# Spin susceptibility of the electron gas at high density

## Conventions and common ground

I take electrons of density $n$ in a uniform neutralising background, at zero temperature, in Hartree units. The interaction is $v(q)=4\pi/q^2$, with its $q=0$ component removed by the background. With $n=3/(4\pi r_s^3)=k^3/3\pi^2$, the Fermi wave number of the unpolarised gas and my expansion parameter are

$$k=\frac1{\alpha r_s},\qquad L=\frac{\alpha r_s}{\pi}=\frac1{\pi k},\qquad \alpha=\Big(\frac4{9\pi}\Big)^{1/3}.$$

At polarisation $\zeta=(n_\uparrow-n_\downarrow)/n$ the two Fermi radii are $k_\sigma=k(1\pm\zeta)^{1/3}$. A field coupled to the spins adds $-h\zeta$ to the energy per electron $\varepsilon(\zeta)$. Minimising gives $\zeta=h/\varepsilon''(0)$, so the susceptibility $\chi$ is proportional to $1/\varepsilon''(0)$. The kinetic and first-order exchange energies are

$$\varepsilon_0=\frac{3k^2}{20}\sum_\pm(1\pm\zeta)^{5/3},\qquad \varepsilon_x=-\frac{3k}{8\pi}\sum_\pm(1\pm\zeta)^{4/3},$$

with curvatures $k^2/3$ and $-k/3\pi$ at $\zeta=0$. The first defines the Pauli susceptibility $\chi_P$. Calling the curvature of the correlation energy the spin stiffness $\alpha_c$, I have

$$\frac{\chi_P}{\chi}=1-L+3\pi^2L^2\alpha_c.\tag{1}$$

In the correlation energy I keep the ring diagrams and the second-order exchange diagram. My premise is that the remaining diagrams add to $\alpha_c$ a term that vanishes as $r_s\to0$.

**Second-order exchange.** With occupation numbers $n_{\mathbf p\sigma}$, its energy per volume is

$$\frac12\sum_\sigma\int\frac{d^3q\,d^3p\,d^3p'}{(2\pi)^9}\,v(q)\,v(|\mathbf q+\mathbf p+\mathbf p'|)\,\frac{n_{\mathbf p\sigma}n_{\mathbf p'\sigma}(1-n_{\mathbf p+\mathbf q,\sigma})(1-n_{\mathbf p'+\mathbf q,\sigma})}{\mathbf q\cdot(\mathbf q+\mathbf p+\mathbf p')}.$$

By the Onsager–Mittag–Stephen result the integral is finite without a cutoff. Each term of the sum contains a single Fermi sphere, so rescaling the momenta by $k_\sigma$ extracts the factor $k_\sigma^{9-4-2}=k_\sigma^3$. Since $k_\uparrow^3+k_\downarrow^3=2k^3$, this energy is independent of $\zeta$ and adds nothing to $\alpha_c$.

**The bubble.** At imaginary frequency $i\nu$ I define the free polarisation of one spin species to be positive. Slicing its Fermi sphere perpendicular to $\mathbf q$ gives

$$\Pi_\sigma=\frac1{4\pi^2q}\int_{-k_\sigma}^{k_\sigma}dp\,(k_\sigma^2-p^2)\,\frac{p+q/2}{(p+q/2)^2+\nu^2/q^2}.\tag{2}$$

I use $z=q/2k$, $u=\nu/qk$, $\ell(a)=a/(a^2+u^2)$ and the free density of states $N_0=k/\pi^2$. At $\zeta=0$ the sum $\Pi=\Pi_\uparrow+\Pi_\downarrow$ equals $N_0\,g$, where for $u>0$

$$g=\frac1{4z}\int_{-1}^1dx\,(1-x^2)\,\ell(z+x)=\frac12+\frac{1-z^2+u^2}{8z}\,\lambda-\frac u2A,\tag{3}$$

$$\lambda=\ln\frac{(1+z)^2+u^2}{(1-z)^2+u^2},\qquad A=\arctan\frac{1+z}u+\arctan\frac{1-z}u.$$

With $\Lambda(z)=\ln|(1+z)/(1-z)|$, its long-wavelength and static limits are

$$R(u)=g(0,u)=1-u\arctan\frac1u,\qquad g_0(z)=g(z,0)=\frac12+\frac{1-z^2}{4z}\Lambda.\tag{4}$$

The screened interaction $W=v/(1+v\Pi)$ and the measure for an isotropic integrand even in $\nu$ become

$$N_0W=\frac L{z^2+Lg},\qquad \frac12\int\frac{d^3q}{(2\pi)^3}\int_{-\infty}^\infty\frac{d\nu}{2\pi}=\frac{4k^5}{\pi^3}\int_0^\infty z^3dz\int_0^\infty du.\tag{5}$$

To expand in $L$, I split each $z$ integral at a point $z_0$ with $\sqrt L\ll z_0\ll1$. Below $z_0$ I replace the functions of $z$ and $u$ by their small-$z$ forms. Above $z_0$ I drop $Lg$ against $z^2$, since $g$ is bounded. The sign $\simeq$ means equality up to terms that vanish when $L\to0$ and then $z_0\to0$.

## Route A: curvature of the ring energy

Here I polarise the ground state and differentiate its energy twice. The ring sum gives an energy per electron $\varepsilon_r$ with

$$n\,\varepsilon_r=\frac12\int\frac{d^3q}{(2\pi)^3}\int\frac{d\nu}{2\pi}\,\big[\ln(1+v\Pi)-v\Pi\big].$$

Because $\Pi$ is even in $\zeta$, its first derivative vanishes at $\zeta=0$, and the second derivative of the bracket is $(W-v)\,\partial_\zeta^2\Pi$. From $k_\sigma=k(1\pm\zeta/3-\zeta^2/9+\dots)$, the operator $\partial_\zeta^2$ acts on each $\Pi_\sigma$ as $(k^2\partial_{k_\sigma}^2-2k\,\partial_{k_\sigma})/9$, at fixed $q$ and $\nu$. Applied to (2), this gives

$$\partial_\zeta^2\Pi=-\frac{N_0}9\,w,\qquad w=\frac1{2z}\Big[\int_{-1}^1\ell(z+x)\,dx-\ell(z+1)-\ell(z-1)\Big].\tag{6}$$

At $z=1$, $u=0$ the function $w$ diverges as the inverse distance in the $(z,u)$ plane. That singularity is integrable, so I can differentiate under the integral. With (5),

$$\alpha_c=\frac4{3\pi^3}\,J,\qquad J=\int_0^\infty dz\int_0^\infty du\,\frac{z\,g\,w}{z^2+Lg}.\tag{7}$$

### Small momentum transfers

As $z\to0$, $w$ tends to $w_0=2/(1+u^2)^2$. The substitution $u=\cot\varphi$ turns $R$ into $1-\varphi\cot\varphi$, and

$$\int_0^\infty Rw_0\,du=2\int_0^{\pi/2}(\sin^2\varphi-\varphi\sin\varphi\cos\varphi)\,d\varphi=\frac\pi4.$$

I define the mean of $\ln R$ with this weight:

$$\rho=\frac4\pi\int_0^\infty Rw_0\ln R\,du=\frac8\pi\int_0^{\pi/2}\sin^2\varphi\,(1-\varphi\cot\varphi)\ln(1-\varphi\cot\varphi)\,d\varphi.\tag{8}$$

Since $\int_0^{z_0}z\,dz/(z^2+LR)\simeq\frac12\ln(z_0^2/LR)$, the inner part of $J$ is

$$J_{\rm in}\simeq\frac\pi4\ln z_0-\frac\pi8(\ln L+\rho).\tag{9}$$

### Large momentum transfers

The outer part is $\int_{z_0}^\infty S(z)\,dz/z$ with $S=\int_0^\infty gw\,du$. I evaluate $S$ in imaginary time, writing each function as $F(u)=\int_0^\infty\hat F(t)\cos ut\,dt$. The transform of $\ell(a)$ is $\operatorname{sgn}(a)\,e^{-|a|t}$, so the $x$ integrals in (3) and (6) give

$$\hat w=\frac{(1+t)\,e^{-t}\sinh zt}{zt}\quad(z<1),\qquad \hat w=-\frac{e^{-zt}(t\cosh t-\sinh t)}{zt}\quad(z>1),$$

and $\hat g=[\Theta(1-z)-\hat w]/t^2$, where $\Theta$ is the unit step. Parseval's theorem gives $S=\frac\pi2\int_0^\infty\hat g\,\hat w\,dt$.

The integrand is a sum of terms $t^{-m}e^{-st}$ with $m=2,3,4$, and the sum is regular at $t=0$. The divergences of the separate terms therefore cancel, and I replace each integral by its finite part $(-s)^{m-1}(H_{m-1}-\ln s)/(m-1)!$, with $H_j$ the harmonic numbers. Collecting terms,

$$S=\frac\pi{12}\Big[1+\frac{3-z^2}{2z}\Lambda+\frac{\ln(1-z^2)}{z^2}\Big]\quad(z<1),$$

$$S=-\frac\pi{12}\Big[\frac2z-\frac\Lambda{z^2}+\Big(2z-\frac3z\Big)\ln\Big(1-\frac1{z^2}\Big)\Big]\quad(z>1).$$

The first expression tends to $\pi/4$ as $z\to0$. Subtracting that limit and integrating the power series term by term,

$$\int_0^1\Big(S-\frac\pi4\Big)\frac{dz}z=\frac\pi{12}\sum_{j\ge1}\frac1{2j}\Big[\frac3{2j+1}-\frac1{2j-1}-\frac1{j+1}\Big]=\frac\pi{24}(5-8\ln2).$$

For $z>1$ I put $y=1/z$ and use $\Lambda(1/y)=\Lambda(y)$ with the elementary integrals

$$\int_0^1y\Lambda\,dy=1,\quad\int_0^1\ln(1-y^2)\,dy=2\ln2-2,\quad\int_0^1\frac{\ln(1-y^2)}{y^2}\,dy=-2\ln2.\tag{10}$$

They give $\int_1^\infty S\,dz/z=\frac\pi{24}(20\ln2-14)$. The outer part is thus

$$J_{\rm out}\simeq-\frac\pi4\ln z_0+\frac\pi8(4\ln2-3).$$

When I add (9), the splitting point cancels and $J\simeq\frac\pi8(4\ln2-3-\rho-\ln L)$. Equations (1) and (7) give $\chi_P/\chi=1-L+(4/\pi)L^2J$, that is,

$$\frac{\chi_P}\chi=1-L+\frac{L^2}2\,(4\ln2-3-\rho-\ln L)+o(L^2).\tag{11}$$

## Route B: Landau's quasiparticle interaction

Here the gas stays unpolarised, and I obtain $\chi$ from the interaction of two quasiparticles on the Fermi surface. The Landau function $f_{\sigma\sigma'}(\theta)$ is the second functional derivative of the energy per volume with respect to the occupations, with measure $d^3p/(2\pi)^3$, at two Fermi momenta separated by the angle $\theta$. I write $f_{\uparrow\uparrow}=f^s+f^a$ and $f_{\uparrow\downarrow}=f^s-f^a$, and denote the average over the sphere by $\langle\cdot\rangle$.

For a normal, Galilean-invariant Fermi liquid with quasiparticle mass $m^*$, in units of the bare mass, Landau's relations are

$$\frac{\chi_P}\chi=\frac1{m^*}+N_0\langle f^a\rangle,\qquad\frac1{m^*}=1-N_0\langle f^s\cos\theta\rangle.$$

Eliminating the mass,

$$\frac{\chi_P}\chi=1+N_0\langle f^a-f^s\cos\theta\rangle.\tag{12}$$

This is linear in $f$, so each Galilean-invariant term of the interaction energy contributes separately, in proportion to its own curvature in $\zeta$. Second-order exchange has zero curvature, which leaves first-order exchange and the rings.

### The Landau function

I need their energy for arbitrary occupations, so I use real frequency and the time-ordered bubble. With $\Delta=\mathbf p\cdot\mathbf q+q^2/2$,

$$\Pi(\mathbf q,\omega)=\sum_\sigma\int\frac{d^3p}{(2\pi)^3}\Big[\frac{n_{\mathbf p\sigma}(1-n_{\mathbf p+\mathbf q,\sigma})}{\Delta-\omega-i0}+\frac{n_{\mathbf p+\mathbf q,\sigma}(1-n_{\mathbf p\sigma})}{\omega-\Delta-i0}\Big],$$

$$n(\varepsilon_x+\varepsilon_r)=\frac12\int\frac{d^3q}{(2\pi)^3}\Big[\int\frac{d\omega}{2\pi i}\ln(1+v\Pi)-nv\Big].$$

A common shift of all momenta is absorbed by a shift of $\omega$, so this functional is Galilean invariant. The term $nv$ is linear in the occupations and does not enter $f$. The two derivatives act either on the same bubble or on two different bubbles.

*Same bubble.* The part of the integrand of $\Pi$ that is bilinear in the occupations is $-2\pi i\,\delta(\omega-\Delta)\,n_{\mathbf p\sigma}n_{\mathbf p+\mathbf q,\sigma}$. For two momenta on the Fermi surface $\Delta=0$. The contribution to $f$ is therefore $-\delta_{\sigma\sigma'}W(q,0)$, with $q=2k\sin(\theta/2)$.

*Different bubbles.* For $\mathbf p$ on the Fermi surface, put $\Delta_\pm=q^2/2\pm\mathbf p\cdot\mathbf q$. The state $\mathbf p\pm\mathbf q$ is empty when $\Delta_\pm>0$ and filled when $\Delta_\pm<0$. The poles of $\delta\Pi/\delta n_{\mathbf p\sigma}$ thus lie in the second and fourth quadrants of $\omega$, as do the singularities of $W$. I can rotate the contour to $\omega=i\nu$, where this derivative is

$$P_{\mathbf p}=\frac1{\Delta_+-i\nu}+\frac1{\Delta_-+i\nu}.$$

The second derivative of the logarithm with respect to $\Pi$ is $-W^2$, so altogether

$$f_{\sigma\sigma'}=-\delta_{\sigma\sigma'}W(q,0)+f_2,\qquad f_2=-\frac12\int\frac{d^3q'}{(2\pi)^3}\int\frac{d\nu}{2\pi}\,W^2P_{\mathbf p}P_{\mathbf p'},\tag{13}$$

where $W$ and both factors $P$ under the integral are taken at $(\mathbf q',i\nu)$. As $f_2$ is independent of spin, $f^a=-W/2$ and $f^s=f_2-W/2$. Equation (12) becomes

$$\frac{\chi_P}\chi=1-\frac{N_0}2\big\langle(1-\cos\theta)\,W(q,0)\big\rangle-N_0\langle f_2\cos\theta\rangle.\tag{14}$$

### The static term

On the Fermi surface $z=\sin(\theta/2)$, so $1-\cos\theta=2z^2$ and the average is $\int_0^12z\,dz$. The second term of (14) is

$$-2L\int_0^1\frac{z^3\,dz}{z^2+Lg_0}=-L+L^2X,\qquad X=2\int_0^1\frac{z\,g_0\,dz}{z^2+Lg_0}.$$

From (4), $g_0=1-\sum_{j\ge1}z^{2j}/(4j^2-1)$ for $z<1$. Splitting at $z_0$, I find

$$X\simeq-\ln L-\sum_{j\ge1}\frac1{j(4j^2-1)}=-\ln L+1-2\ln2.\tag{15}$$

### The dynamic term

I average $f_2\cos\theta$ over both directions at fixed $\mathbf q'$, and now let $z$ and $u$ refer to $q'$. Each $P$ depends on direction through the cosine $x$ between its momentum and $\mathbf q'$. The transverse part of $\cos\theta$ averages to zero, leaving $\langle xP\rangle^2$. Changing $x\to-x$ in the second fraction of $P$ gives

$$\langle xP\rangle=\frac{i\,b}{q'k},\qquad b=\int_{-1}^1\frac{x\,u\,dx}{(z+x)^2+u^2}=\frac u2\lambda-zA.$$

With (5), the last term of (14) is $-L^2Y$, where

$$Y=\frac1\pi\int_0^\infty dz\int_0^\infty du\,\frac{z\,b^2}{(z^2+Lg)^2}.\tag{16}$$

Below $z_0$, $b$ reduces to $2zR'(u)$, and

$$\int_0^{z_0}\frac{z^3\,dz}{(z^2+LR)^2}\simeq\frac12\Big[\ln\frac{z_0^2}{L}-\ln R-1\Big].$$

Two frequency integrals remain. With $u=\cot\varphi$ the first is

$$\int_0^\infty R'^2du=\int_0^{\pi/2}\Big[\cos^2\varphi-\frac{d}{d\varphi}(\varphi^2\cot\varphi)\Big]d\varphi=\frac\pi4.$$

In the second I integrate by parts, using $R(0)=1$, $R(\infty)=0$ and $R''=2/(1+u^2)^2$:

$$\int_0^\infty R'^2(\ln R+1)\,du=-\int_0^\infty R''R\ln R\,du=-\frac\pi4\rho,$$

with $\rho$ the number defined by (8). Hence $Y_{\rm in}\simeq\ln z_0-\frac12\ln L+\frac12\rho$.

Above $z_0$ I do the frequency integral first, by residues:

$$\int_0^\infty\frac{u^2\,du}{(u^2+a^2)(u^2+a'^2)}=\frac\pi{2(|a|+|a'|)}.$$

This gives $\int_0^\infty b^2du=\frac\pi2T(z)$, with

$$T=\int_{-1}^1\int_{-1}^1\frac{x\,x'\,dx\,dx'}{|z+x|+|z+x'|}=\int_0^\infty\int_0^\infty\frac{\mu(a)\,\mu(a')}{a+a'}\,da\,da'.$$

In the last form I have folded the range onto $a=|z+x|$. The weight $\mu$ equals $a-z$ for $|1-z|<a<1+z$, equals $-2z$ for $0<a<1-z$ when $z<1$, and vanishes elsewhere. Integration over the resulting rectangles yields

$$T=\frac43z^2-\frac23\ln(1-z^2)-\frac23z^3\Lambda\quad(z<1),$$

$$T=\frac43z-\frac23\Lambda+\Big(\frac43z^3-2z\Big)\ln\Big(1-\frac1{z^2}\Big)\quad(z>1).$$

At small $z$, $T$ starts as $2z^2$. The series of the logarithm, together with $\int_0^1\Lambda\,dz=2\ln2$, gives the first integral below, and $y=1/z$ with (10) gives the second:

$$\int_0^1\frac{T-2z^2}{z^3}\,dz=\frac13-\frac43\ln2,\qquad\int_1^\infty\frac T{z^3}\,dz=\frac{14}3-\frac{20}3\ln2.$$

Thus $Y_{\rm out}\simeq\frac12\int_{z_0}^\infty T\,dz/z^3\simeq-\ln z_0+\frac12(5-8\ln2)$, and

$$Y\simeq\frac12(-\ln L+\rho+5-8\ln2).\tag{17}$$

Inserting (15) and (17) in $\chi_P/\chi=1-L+L^2(X-Y)$ gives

$$\frac{\chi_P}\chi=1-L+\frac{L^2}2\,(4\ln2-3-\rho-\ln L)+o(L^2),$$

which is (11). The dynamic term removes half of the logarithm that static screening produces.

## The constants, and a doped semiconductor

Quadrature of (8) gives $\rho$ = −0.5315. The common result of the two routes is

$$\boxed{\frac{\chi_P}\chi=1-L+\frac{L^2}2\,(C-\ln L)+o(L^2),\qquad C=4\ln2-3-\rho,}$$

with $C$ = 0.304. By (1), the correlation spin stiffness in hartree is

$$\alpha_c=-\frac{\ln r_s}{6\pi^2}+c_0+o(1),\qquad c_0=\frac{C-\ln(\alpha/\pi)}{6\pi^2},$$

with $c_0$ = 0.0355. Since $C>0$, the $L^2$ term is positive for $L<1$ and opposes the exchange enhancement of $\chi$.

The two curves with correlation fall increasingly below the exchange-only curve as $L$ grows, and the logarithm supplies most of the reduction, the constant $C$ a smaller part. I plot $\chi/\chi_P$ against $L$ as the reciprocal of the series for $\chi_P/\chi$, keeping first only $1-L$, then also $-\frac12L^2\ln L$, and finally also $\frac12CL^2$. The remainder $o(L^2)$ is dropped, so the curves describe the gas only asymptotically as $L\to0$.

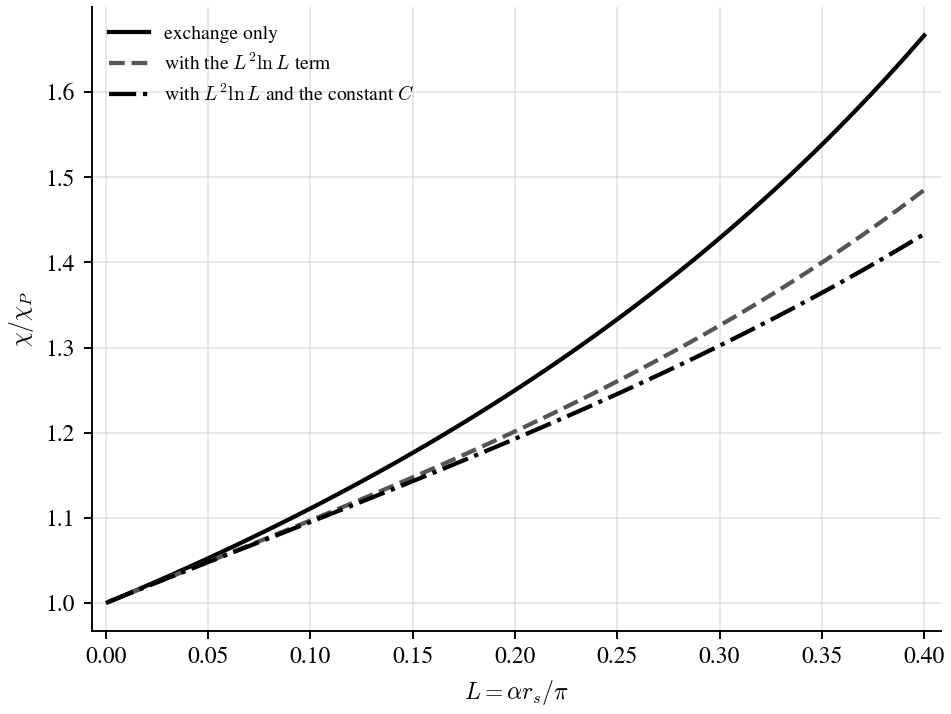

I apply this to a model n-type semiconductor with one isotropic parabolic valley, no spin–orbit coupling, and donors smeared into a uniform background. I assume a band mass $m_b$ of 0.07 electron masses and a relative permittivity $\kappa$ of 13. The unit of length becomes $a_0\kappa\,m_e/m_b$ = 9.83 nm, with $a_0$ the Bohr radius. The unit of energy is the hartree times $m_b/(m_e\kappa^2)$, or 11.3 meV. The magnetic moment of the carriers cancels in $\chi/\chi_P$.

The table gives the model's values with the remainders dropped. The last two columns are the reciprocals of the series for $\chi_P/\chi$, cut after the term in $L$ and after the terms in $L^2$.

| $n$ (cm⁻³) | $r_s$ | $L$ | $\alpha_c$ (meV) | $\chi/\chi_P$, exchange | $\chi/\chi_P$, with correlation |
|---|---|---|---|---|---|
| 3 × 10¹⁶ | 2.03 | 0.337 | 0.265 | 1.51 | 1.35 |
| 3 × 10¹⁷ | 0.943 | 0.156 | 0.411 | 1.19 | 1.15 |
| 3 × 10¹⁸ | 0.438 | 0.0726 | 0.557 | 1.08 | 1.07 |

## What each route assumes

**Both routes** assume a uniform three-dimensional gas with parabolic dispersion at zero temperature, and a field that acts on the spins and not on the orbital motion. Both take the linear response at fixed $L$ first and let $L\to0$ afterwards. Both use the free bubble (3), the scaling argument for second-order exchange, and the premise that the omitted diagrams contribute $o(1)$ to $\alpha_c$. The result is an asymptotic statement for $L\to0$, with no bound on the remainder at a given $L$.

**Route A** assumes that the lowest state at small fixed $\zeta$ develops perturbatively from two concentric Fermi spheres, and that its energy is twice differentiable in $\zeta$. It works with that energy at imaginary frequency, and uses neither quasiparticles nor the relation between their mass and their interaction.

**Route B** assumes a normal Fermi liquid whose quasiparticle occupations are the free occupations from which the state develops. The ring functional must then hold for distributions other than the ground state, which is how the same-bubble term of (13) arises. The route also needs Galilean invariance, to eliminate $m^*$ in (12). It does not use the energy of a polarised ground state beyond the shared argument for second-order exchange.

**What the agreement establishes.** Differentiating the closed form (3) shows that, for $u>0$,

$$b=2z\,\partial_ug,\qquad w=\partial_u^2g,\qquad\partial_ug\big|_{u\to0^+}=-\frac\pi2\,\Theta(1-z).$$

One integration by parts in $u$ therefore turns (7) into

$$J=\frac\pi2\int_0^1\frac{z\,g_0\,dz}{z^2+Lg_0}-\int_0^\infty dz\int_0^\infty du\,\frac{z^3(\partial_ug)^2}{(z^2+Lg)^2}=\frac\pi4(X-Y).$$

In $\chi_P/\chi$, the boundary term of Route A at zero frequency gives the screening part $L^2X$ of Route B's static term, and the remaining integral gives the dynamic term $-L^2Y$. Neither derivation used this identity. It shows that the ring energy and the Landau function derived from it give the same susceptibility at every $L$. The agreement thus confirms the coefficient of the logarithm and the constant $C$ for the ring diagrams, while the statement about the omitted diagrams remains a premise of both routes.